# Four neighbours, one sum

Fresh bands from a tight-binding model with one s and three p orbitals per atom, for a diamond-type crystal of identical atoms. I kept two of the eight bands, the lowest and the sixth, and ran them again with $V_{sp}$ set to zero. $V_{sp}$ is the coupling between an s orbital and a p orbital on the neighbouring atom that points along the bond. The path runs from $\Gamma$ ($k=0$) to $X$, the zone boundary along $x$.

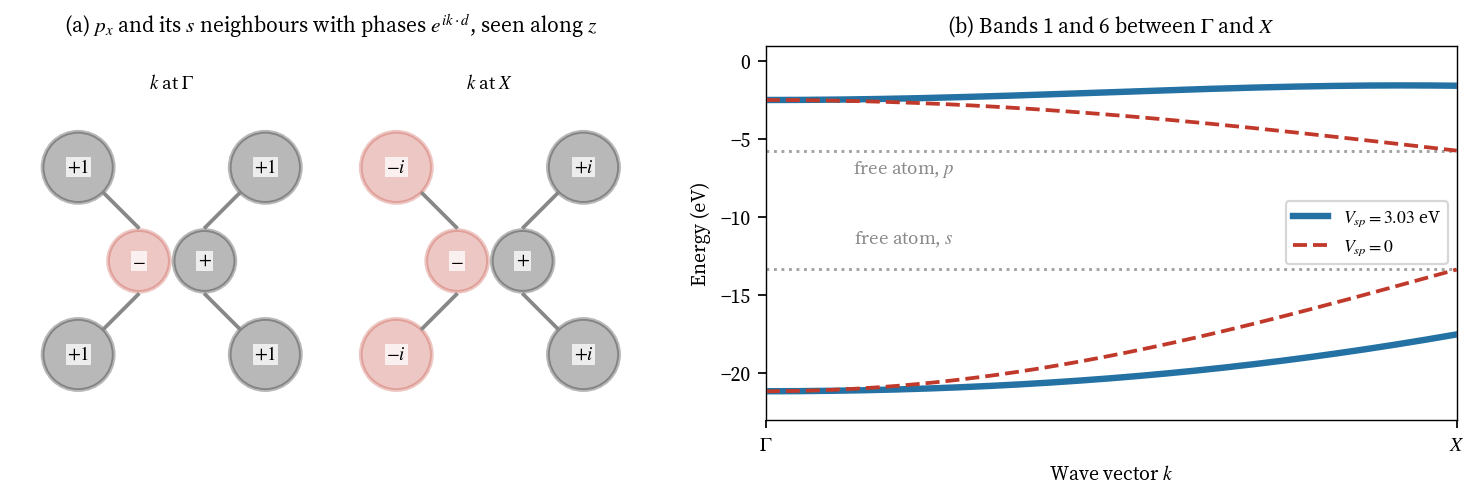

At the left edge of (b), switching off $V_{sp}$ changes nothing: solid and dashed meet. Yet every atom there still has four neighbours, with the same bonds as at $X$. Where does the coupling go?

## Counting in panel (a)

The wave gives each neighbour a phase, written on its circle. For the s–p coupling, I multiply each phase by the sign of the $p_x$ lobe its bond touches, then add the four products. At $\Gamma$ the left pair cancels the right pair. At $X$ the phases change sign from left to right, just as the lobes do, so all four products are equal.

For s–s coupling there are no lobe signs, so I add the labels as they stand. Now it is the $X$ drawing that gives zero. That accounts for the lower dashed curve: look at which line it reaches at the right edge.

## Does the size fit?

Each bond is tilted from $x$, which leaves $1/\sqrt{3}$ of $V_{sp}$. Four equal contributions give

$$\frac{4 \times 3.03}{\sqrt{3}} \approx 7.0\ \text{eV}.$$

At $X$ this couples two levels that would otherwise sit on the dotted lines, about 7.6 eV apart. Two coupled levels move outwards from their midpoint until each is

$$\sqrt{3.8^2 + 7.0^2} \approx 8.0\ \text{eV}$$

away from it. Each started 3.8 eV away, so each should be pushed out by about 4.2 eV. I mark that distance off at the right edge, down from the s line and up from the p line, and compare with the ends of the solid curves. Both fit.

The upper solid curve now reads differently. It is nearly flat, which I would usually take as a sign of weak coupling between atoms. Here two large changes oppose each other. Without $V_{sp}$ the level falls by about 3.2 eV from $\Gamma$ to $X$, as the p–p contribution to it fades; the s–p push grows from nothing to 4.2 eV. What remains is a rise of about 1 eV.

Note for the margin: the bonds are the same all along the path. The wave vector decides which of their couplings add up and which cancel.